\section*{Eddy-current resistance of a loop on a conducting half-space}

\paragraph{Premises and conventions.}
The substrate fills $z<0$. It is homogeneous and isotropic, with permeability $\mu_0$, real conductivity $\sigma$ and real permittivity $\varepsilon=\varepsilon_r\varepsilon_0$, where $\varepsilon_r\ge1$. Above it is vacuum. A circular filament of radius $a$, centred on the $z$ axis, lies in the plane $z=h\ge0$. It carries the prescribed current $\mathrm{Re}(Ie^{j\omega t})$, the same at every point of its circumference. Units are SI, $(r,\phi,z)$ are cylindrical coordinates, $j^2=-1$, and complex amplitudes are peak values. The impedance $Z$ is defined by $ZI=-\oint\mathbf E\cdot d\mathbf l$, taken along the loop in the direction of the current. With the series resistance $R=\mathrm{Re}\,Z$, the source delivers the mean power $R|I|^2/2$. The skin depth and two wavenumbers are defined by
\begin{equation}
\delta=\sqrt{\frac{2}{\omega\mu_0\sigma}},\qquad k_0=\frac{\omega}{c},\qquad k_1=\sqrt{\varepsilon_r}\,k_0 .
\end{equation}

\paragraph{Problem 1.}
Show that the field follows from one scalar function, and find its equation.

\paragraph{Solution.}
\emph{Why no scalar potential appears.} Try $\mathbf A=A(r,z)\,\hat{\boldsymbol\phi}$, with $\mathbf B=\nabla\times\mathbf A$ and $\mathbf E=-j\omega\mathbf A$. Faraday's law holds by construction. This electric field has no divergence and no component normal to the surface, so the induced current $\sigma\mathbf E$ runs in closed circles and deposits no charge. The uniform loop current deposits none either. Gauss's law is therefore satisfied without a scalar potential.

\emph{What remains to be solved.} The Amp\`ere--Maxwell law gives
\begin{equation}\label{wave}
\Big(\partial_r^2+\frac1r\partial_r-\frac1{r^2}+\partial_z^2-\gamma^2\Big)A=-\mu_0I\,\delta_D(r-a)\,\delta_D(z-h),
\end{equation}
where $\delta_D$ is the Dirac function and $\gamma^2$ takes the values
\begin{equation}
\gamma_0^2=-k_0^2\quad(z>0),\qquad \gamma_1^2=j\omega\mu_0\sigma-k_1^2\quad(z<0).
\end{equation}
We choose $\gamma_0=jk_0$ and $\gamma_1$ in the first quadrant. Continuity of the tangential fields makes $A$ and $\partial_zA$ continuous at the surface, away from the filament. Far away the field must decay or travel outward. By the uniqueness theorem, a solution that meets these conditions is the field of the loop.

\paragraph{Problem 2.}
Reduce (\ref{wave}) to an ordinary differential equation and solve it for $\gamma=0$, the magnetostatic case.

\paragraph{Solution.}
\emph{Why the Bessel function has order one.} The radial operator in (\ref{wave}) contains $-1/r^2$, so it turns $J_1(kr)$ into $-k^2J_1(kr)$. We therefore use the Hankel transform of order one, with its Parseval relation:
\begin{equation}\label{hankel}
A=\int_0^\infty\tilde A(k,z)J_1(kr)\,k\,dk,\qquad \int_0^\infty|A|^2r\,dr=\int_0^\infty|\tilde A|^2k\,dk .
\end{equation}
The transform of $\delta_D(r-a)$ is $aJ_1(ka)$, and hence
\begin{equation}\label{ode}
\partial_z^2\tilde A-(k^2+\gamma^2)\tilde A=-\mu_0IaJ_1(ka)\,\delta_D(z-h).
\end{equation}

\emph{Where the amplitude comes from.} For $\gamma=0$ the decaying solution is a multiple of $e^{-k|z-h|}$, whose slope jumps by $-2k$ at the plane of the loop. Matching this jump to the source gives
\begin{equation}\label{static}
\tilde A=\frac{\mu_0Ia}{2k}\,J_1(ka)\,e^{-k|z-h|}.
\end{equation}

\paragraph{Problem 3.}
Take the electric field in the substrate to be $-j\omega$ times the magnetostatic potential, and call this the first-order field. Find the resistance $R_1(h)$ that accounts for its Joule heat.

\paragraph{Solution.}
\emph{What is left out.} The premise omits the magnetic fields of the eddy currents and of the displacement currents. Problems 6 to 9 restore both.

\emph{The factors of one half cancel.} The mean heat per unit volume is $\sigma\omega^2|A|^2/2$. Equating its integral to $R_1|I|^2/2$ gives
\begin{equation}\label{joule}
R_1=\frac{2\pi\sigma\omega^2}{|I|^2}\int_{-\infty}^0dz\int_0^\infty|A|^2\,r\,dr .
\end{equation}
The Parseval relation replaces the radial integral by one over $k$. By (\ref{static}), the depth integral is then that of $e^{-2k(h-z)}$, which equals $e^{-2kh}/(2k)$. With $x=ka$,
\begin{equation}\label{R1}
R_1(h)=\frac\pi4\,\mu_0^2\omega^2\sigma a^3\int_0^\infty\frac{J_1(x)^2}{x^2}\,e^{-2xh/a}\,dx .
\end{equation}

\emph{Why no cutoff is needed.} At $h=0$ the integrand tends to $1/4$ for small $x$ and is bounded by a multiple of $x^{-3}$ for large $x$. The integral converges at both ends, so neither a substrate thickness nor a wire radius has to be introduced. The factor $\omega^2$ is the square of the one in Faraday's law, and $a^3$ is the volume scale of a field whose one length is $a$.

\paragraph{Problem 4.}
Evaluate (\ref{R1}) for a loop lying on the surface.

\paragraph{Solution.}
\emph{Trading two Bessel functions for one.} Let $s=2\sin(\phi/2)$, so that $as$ is the chord between two points of the loop separated by the angle $\phi$. Neumann's addition theorem gives
\begin{equation}\label{neumann}
J_1(x)^2=\frac1\pi\int_0^\pi J_0(xs)\cos\phi\,d\phi .
\end{equation}
Since $\cos\phi$ integrates to zero, $J_0$ may be replaced by $J_0-1$. This makes the $x$ integral converge absolutely at each angle, and the order of integration may be exchanged. Integration by parts, with $J_0'=-J_1$ and $\int_0^\infty J_1(v)\,dv/v=1$, gives
\begin{equation}
\int_0^\infty\frac{J_0(xs)-1}{x^2}\,dx=-s .
\end{equation}

\emph{The angular integral.} Define $W_\nu=\int_0^{\pi/2}\sin^\nu\theta\,d\theta$. Substituting $\phi=2\theta$ and using $W_{\nu+2}=W_\nu(\nu+1)/(\nu+2)$, we find for $\nu\ge0$
\begin{equation}\label{moment}
\int_0^\pi s^\nu\cos\phi\,d\phi=2^{\nu+1}(W_\nu-2W_{\nu+2})=-\frac{2^{\nu+1}\nu}{\nu+2}\,W_\nu .
\end{equation}
For $\nu=1$ we have $W_1=1$, and the value is $-4/3$. Thus $\int_0^\infty J_1^2\,dx/x^2=4/(3\pi)$, the factors of $\pi$ cancel in (\ref{R1}), and
\begin{equation}\label{R0}
R_0\equiv R_1(0)=\frac{\mu_0^2\omega^2\sigma a^3}{3}=\frac23\,\omega\mu_0a\Big(\frac a\delta\Big)^2 .
\end{equation}

\emph{Why a better conductor loses more.} The first-order electric field is fixed by the loop current and does not depend on $\sigma$. At fixed field, the heat is proportional to the conductivity.

\paragraph{Problem 5.}
Within the first-order field, give a quantitative meaning to a loop ``just above'' a ``thick'' substrate.

\paragraph{Solution.}
\emph{One function answers both questions.} Write $R_1(h)=R_0f(h/a)$, where
\begin{equation}
f(\eta)=\frac{3\pi}{4}\int_0^\infty\frac{J_1(x)^2}{x^2}\,e^{-2\eta x}\,dx,\qquad f(0)=1 .
\end{equation}
The first-order field is azimuthal and crosses no plane of constant $z$, so it is the same in a laterally unbounded slab of any thickness as in the half-space. The material below depth $t$ therefore dissipates as much as a half-space at distance $h+t$ from the loop. A slab of thickness $t$ contributes the difference,
\begin{equation}\label{slab}
R_{\rm slab}=R_0\Big[f\Big(\frac ha\Big)-f\Big(\frac{h+t}{a}\Big)\Big].
\end{equation}

\emph{Two bounds.} The identity $(J_0^2+J_1^2)'=-2J_1^2/x$ gives $\int_0^\infty J_1^2\,dx/x=1/2$. Together with $e^{-2\eta x}\ge1-2\eta x$, this bounds $f$ from below. The inequality $|J_1(x)|\le x/2$ bounds it from above:
\begin{equation}
1-\frac{3\pi}{4}\,\eta\le f(\eta)\le\frac{3\pi}{32\,\eta}.
\end{equation}
Raising the loop thus removes at most the fraction $3\pi h/(4a)$ of $R_0$, and ending the substrate at depth $t$ removes at most a further $3\pi a/(32t)$. The two phrases mean $h\ll a\ll t$.

\emph{A form for computing.} Put $y=2\eta$ and $H(y)=\int_0^\infty e^{-yx}[J_0(xs)-1]\,dx/x^2$. The Laplace transform of $J_0$ gives $H''=1/\sqrt{y^2+s^2}-1/y$. Integrating twice, with $H$ and $H'$ vanishing at infinity, yields
\begin{equation}
H=y\ln\frac{y+\sqrt{y^2+s^2}}{2y}+y-\sqrt{y^2+s^2}.
\end{equation}
Terms independent of $s$ drop out of the angular integral in (\ref{neumann}), which leaves
\begin{equation}\label{fang}
f=\frac34\int_0^\pi\Big[y\ln\big(y+\sqrt{y^2+s^2}\big)-\sqrt{y^2+s^2}\Big]\cos\phi\,d\phi .
\end{equation}
Numerical integration gives the following values.
\begin{center}
\begin{tabular}{c|ccccc}
$\eta$ & $1/100$ & $1/10$ & $1/2$ & $1$ & $5$\\ \hline
$f(\eta)$ & 0.977 & 0.812 & 0.441 & 0.266 & 0.0586
\end{tabular}
\end{center}
For a loop on the surface, more than half of the heat arises within the depth $a/2$, while the fraction 0.0586 still arises deeper than $5a$.

\paragraph{Problem 6.}
Set $h=0$, keep $\gamma_0$ and $\gamma_1$, and express the impedance as an integral over $k$.

\paragraph{Solution.}
\emph{The same jump, shared between two media.} Let $u_i=\sqrt{k^2+\gamma_i^2}$, with real and imaginary parts both non-negative. The decaying or outgoing solution of (\ref{ode}) varies as $e^{-u_0z}$ above the surface and as $e^{u_1z}$ below it. Its slope jumps by $-(u_0+u_1)\tilde A(k,0)$, so
\begin{equation}
\tilde A(k,0)=\frac{\mu_0IaJ_1(ka)}{u_0+u_1}.
\end{equation}
The definition of the impedance gives $ZI=2\pi a\,j\omega A(a,0)$. By (\ref{hankel}), $Z$ is then $2\pi j\omega\mu_0a^2$ times the integral of $J_1(ka)^2k/(u_0+u_1)$ over $k$.

\emph{Why the divergence does not reach the resistance.} At large $k$ the factor $k/(u_0+u_1)$ tends to $1/2$, and the integral diverges logarithmically. Replacing this factor by $1/2$ at every $k$ gives the magnetostatic self-reactance of the filament, which is imaginary for any cutoff. Subtracting it leaves the convergent expression
\begin{equation}\label{dZ}
\Delta Z=2\pi j\omega\mu_0a^2\int_0^\infty J_1(ka)^2\Big[\frac{k}{u_0+u_1}-\frac12\Big]dk,\qquad R=\mathrm{Re}\,\Delta Z .
\end{equation}

\paragraph{Problem 7.}
Expand $\Delta Z$ in the dimensionless quantities $g_0=\gamma_0a$ and $g_1=\gamma_1a$.

\paragraph{Solution.}
\emph{Why the integrand is not expanded directly.} In powers of $\gamma_i^2/k^2$, the second-order term of the bracket in (\ref{dZ}) goes as $k^{-4}$. Since $J_1^2$ goes as $k^2$ at small $k$, its integral diverges there. We therefore pass to real space before expanding.

\emph{The kernel along a chord.} With (\ref{neumann}), the chord length $\rho=as$ and $\int_0^\infty J_0(k\rho)\,dk=1/\rho$, equation (\ref{dZ}) becomes
\begin{equation}\label{chord}
\Delta Z=2j\omega\mu_0a^2\int_0^\pi\Big[G(\rho)-\frac1{2\rho}\Big]\cos\phi\,d\phi,\qquad G=\int_0^\infty\frac{J_0(k\rho)\,k\,dk}{u_0+u_1}.
\end{equation}
To find $G$, use $1/(u_0+u_1)=(u_1-u_0)/(\gamma_1^2-\gamma_0^2)$ and Sommerfeld's identity for $z>0$,
\begin{equation}
\int_0^\infty J_0(k\rho)\,e^{-uz}\,\frac{k\,dk}{u}=\frac{e^{-\gamma\ell}}{\ell},\qquad \ell=\sqrt{\rho^2+z^2}.
\end{equation}
Two derivatives with respect to $z$ turn $1/u$ into $u$ on the left. As $z\to0$, the second derivative of the right side tends to $-(1+\gamma\rho)e^{-\gamma\rho}/\rho^3$. The difference between the two media gives
\begin{equation}
G=\frac{(1+\gamma_0\rho)e^{-\gamma_0\rho}-(1+\gamma_1\rho)e^{-\gamma_1\rho}}{(\gamma_1^2-\gamma_0^2)\,\rho^3}.
\end{equation}

\emph{The series.} Expanding the exponentials, we obtain
\begin{equation}
G=\frac1a\sum_{n=2}^\infty\frac{(-1)^n(n-1)}{n!}\,D_n\,s^{n-3},\qquad D_n=\frac{g_1^n-g_0^n}{g_1^2-g_0^2}.
\end{equation}
The term $n=2$ is $1/(2\rho)$ and cancels in (\ref{chord}). The term $n=3$ is independent of the angle and integrates to zero. For the others, (\ref{moment}) gives
\begin{equation}\label{series}
\Delta Z=j\omega\mu_0a\sum_{n=4}^\infty c_nD_n,\qquad c_n=(-1)^{n+1}\frac{2^{n-1}(n-3)}{n!}\,W_{n-3}.
\end{equation}
With $W_1=1$, $W_2=\pi/4$ and $W_3=2/3$, the first terms are
\begin{equation}\label{three}
\frac{\Delta Z}{j\omega\mu_0a}=-\frac{g_1^2+g_0^2}{3}+\frac{\pi}{15}\,\frac{g_1^5-g_0^5}{g_1^2-g_0^2}-\frac4{45}\,(g_1^4+g_1^2g_0^2+g_0^4)+\dots
\end{equation}

\emph{Why it converges.} Cancelling $g_1-g_0$ in $D_n$ leaves $n$ products of degree $n-1$ divided by $g_1+g_0$. We have $|g_0|\le|g_1|$, and the two phases differ by at most $\pi/4$, so $|g_1+g_0|\ge|g_1|$. Hence $|D_n|\le n|g_1|^{n-2}$, and the factorial in $c_n$ makes the series converge for every $g_1$.

\paragraph{Problem 8.}
Find a condition under which $R_0$ is the whole resistance to leading order. Then find the first correction, and the change of inductance, when displacement currents are dropped.

\paragraph{Solution.}
\emph{The first term is the Joule result.} The imaginary part of $g_1^2+g_0^2$ is $2(a/\delta)^2$, whatever the permittivity. The first term of (\ref{three}) therefore contributes $R_0$ to the resistance, in agreement with (\ref{R0}).

\emph{What the remainder must be compared with.} For small $|g_1|$, the remaining terms of the series are of order $|g_1|^3$. They must be small against the imaginary part of $g_1^2$, since that part supplies $R_0$. From the definition of $\gamma_1$,
\begin{equation}
|g_1|^3=2^{3/2}\Big(\frac a\delta\Big)^2\Lambda,\qquad \Lambda=\frac a\delta\Big[1+\Big(\frac{\omega\varepsilon}{\sigma}\Big)^2\Big]^{3/4}.
\end{equation}
Because $a/\delta\le\Lambda$, a small $\Lambda$ also makes $|g_1|$ small. It follows that
\begin{equation}\label{cond}
R=\frac{\mu_0^2\omega^2\sigma a^3}{3}\,\big[1+O(\Lambda)\big]\qquad(\Lambda\ll1).
\end{equation}
For $\sigma\ge\omega\varepsilon$ the condition reduces to $\delta\gg a$. For $\sigma\ll\omega\varepsilon$ it is stronger by the factor $(\omega\varepsilon/\sigma)^{3/2}$.

\emph{The reaction of the eddy currents.} Dropping displacement currents means $g_0=0$ and $g_1=(1+j)a/\delta$. Then $D_n=g_1^{n-2}$, with $(1+j)^3=-2+2j$ and $(1+j)^4=-4$. Writing $\Delta Z=R+j\omega\Delta L$, we read from (\ref{three})
\begin{equation}
R=R_0\Big[1-\frac\pi5\,\frac a\delta+O\Big(\frac{a^3}{\delta^3}\Big)\Big],
\end{equation}
\begin{equation}
\Delta L=-\mu_0a\Big[\frac{2\pi}{15}\Big(\frac a\delta\Big)^3-\frac{16}{45}\Big(\frac a\delta\Big)^4+\dots\Big].
\end{equation}
For small $a/\delta$ the eddy currents thus lower both the resistance below $R_0$ and the inductance below its magnetostatic value. The inductance has no term linear in $\sigma$: the first-order eddy current is in quadrature with $I$, so the voltage it induces in the loop is in phase with $I$.

\paragraph{Problem 9.}
Let $\sigma\ll\omega\varepsilon$ and $k_1a\ll1$, with no restriction on $\Lambda$. Find the resistance to first order in $\sigma$, and say what $R_0$ means here.

\paragraph{Solution.}
\emph{The skin depth is no longer the decay length.} To first order in $\sigma$ we have $\gamma_1=jk_1+1/(k_1\delta^2)$. A plane wave in the substrate therefore decays over the length $k_1\delta^2$, and $|g_1|$ is set by $k_1a$.

\emph{Odd and even terms separate.} At $\sigma=0$ both $g_0=jk_0a$ and $g_1=jk_1a$ are imaginary. There $D_n$ and its derivative with respect to $g_1^2$ are real for even $n$ and imaginary for odd $n$. The conductivity adds the imaginary amount $2j(a/\delta)^2$ to $g_1^2$. Because of the prefactor $j$ in (\ref{series}), the odd terms supply the resistance at $\sigma=0$, and the even terms supply its part linear in $\sigma$.

\emph{The part without conductivity.} The term $n=5$ gives $R|_{\sigma=0}=R_{\rm rad}[1+O(k_1^2a^2)]$, with
\begin{equation}\label{rad}
R_{\rm rad}=\frac\pi{15}\,\omega\mu_0a\,(k_0a)^3\,\frac{\varepsilon_r^{5/2}-1}{\varepsilon_r-1}.
\end{equation}
Nothing dissipates at $\sigma=0$, so by Poynting's theorem this is a radiation resistance.

\emph{The part linear in the conductivity.} The derivatives of $D_4$ and $D_6$ with respect to $g_1^2$ are $1$ and $-(2k_1^2+k_0^2)a^2$, and $c_6/c_4=4/15$. To first order in $\sigma$, therefore,
\begin{equation}\label{added}
R-R|_{\sigma=0}=R_0\Big[1-\frac4{15}\,(2k_1^2+k_0^2)\,a^2+O(k_1^4a^4)\Big].
\end{equation}
Here $R_0$ is, to leading order, the resistance that the conductivity adds to that of the same loop on a lossless dielectric. The two parts stand in the ratio
\begin{equation}\label{ratio}
\frac{R_{\rm rad}}{R_0}=\frac\pi5\,\frac{\omega\varepsilon_0}{\sigma}\,k_0a\,\frac{\varepsilon_r^{5/2}-1}{\varepsilon_r-1}.
\end{equation}
This ratio grows without bound as $\sigma\to0$, although $\delta/a$ grows too. The condition $\delta\gg a$ by itself therefore does not make $R_0$ the whole resistance.

\paragraph{Problem 10.}
A loop of radius 200 $\mu$m lies on a silicon half-space of resistivity 3000 $\Omega$\,cm and carries a uniform current at 10 GHz. Take for $\varepsilon_r$ at this frequency the compiled static dielectric constant of silicon, 11.7 (Ioffe Institute). Find the eddy-current resistance and compare it with the full resistance. Then find the first-order value for a model with an assumed loop height of 5 $\mu$m and an assumed substrate thickness of 500 $\mu$m.

\paragraph{Solution.}
\emph{The regime comes first.} The conductivity is 0.0333 S/m, which gives a skin depth of 27.6 mm. The ratio $a/\delta$ is 0.00726, so the skin depth exceeds a hundred radii. However, $\sigma/(\omega\varepsilon)$ is 0.00512: the displacement current in the substrate exceeds the conduction current, and a plane wave decays over 545 mm. The parameter $\Lambda$ is 19.8, so the condition in (\ref{cond}) is not met. The values of $k_1a$ and $k_0a$ are 0.143 and 0.0419, and the regime is that of Problem 9.

\emph{The eddy-current resistance.} The scale $\omega\mu_0a$ is 15.8 $\Omega$, and (\ref{R0}) gives for $R_0$ the value 0.554 m$\Omega$. The correction in (\ref{added}) lowers it by 1.14 percent, to 0.548 m$\Omega$.

\emph{The full resistance.} Summing (\ref{series}) through $n=14$ gives 11.153 m$\Omega$ with the given conductivity and 10.605 m$\Omega$ with $\sigma=0$. Their difference, 0.548 m$\Omega$, confirms (\ref{added}). The leading radiation term (\ref{rad}) is 10.6 m$\Omega$, or 19.2 times $R_0$. By (\ref{ratio}), $R_0$ would equal $R_{\rm rad}$ at a resistivity of 156 $\Omega$\,cm, with the radius, frequency and permittivity unchanged.

The resistivity is varied in the figure, which compares $R_0$ with the series (\ref{series}) summed through $n=14$, for a radius of 200 $\mu$m, a frequency of 10 GHz and $\varepsilon_r$ held at 11.7. At high resistivity the added part $R-R|_{\sigma=0}$ follows $R_0$, while the full resistance levels off at the radiation value of 10.6 m$\Omega$. At low resistivity radiation hardly matters, but the reaction of the eddy currents pulls $R$ below $R_0$ as the skin depth shrinks toward the radius, which it reaches at 0.158 $\Omega$\,cm.

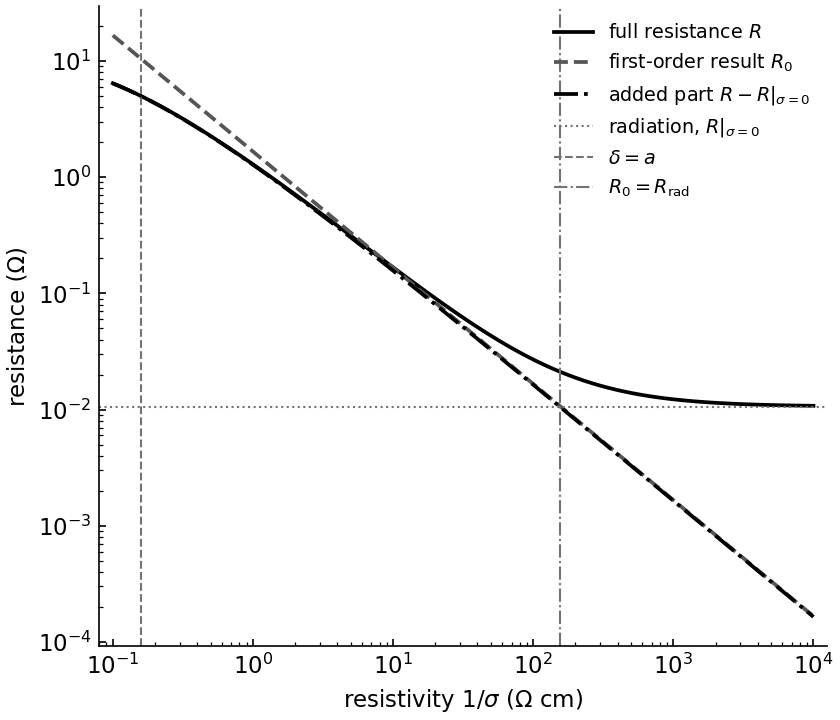

\emph{Height and thickness.} For the assumed dimensions, (\ref{fang}) gives 0.945 for $f(h/a)$ and 0.114 for $f((h+t)/a)$. By (\ref{slab}), the Joule heat of the first-order field in this model corresponds to 0.460 m$\Omega$.

\emph{Result.} For the loop on the silicon half-space, the eddy-current resistance $\mu_0^2\omega^2\sigma a^3/3$ is 0.554 m$\Omega$. It gives the resistance added by the conductivity to within two percent, in series with a larger radiation resistance of 10.6 m$\Omega$.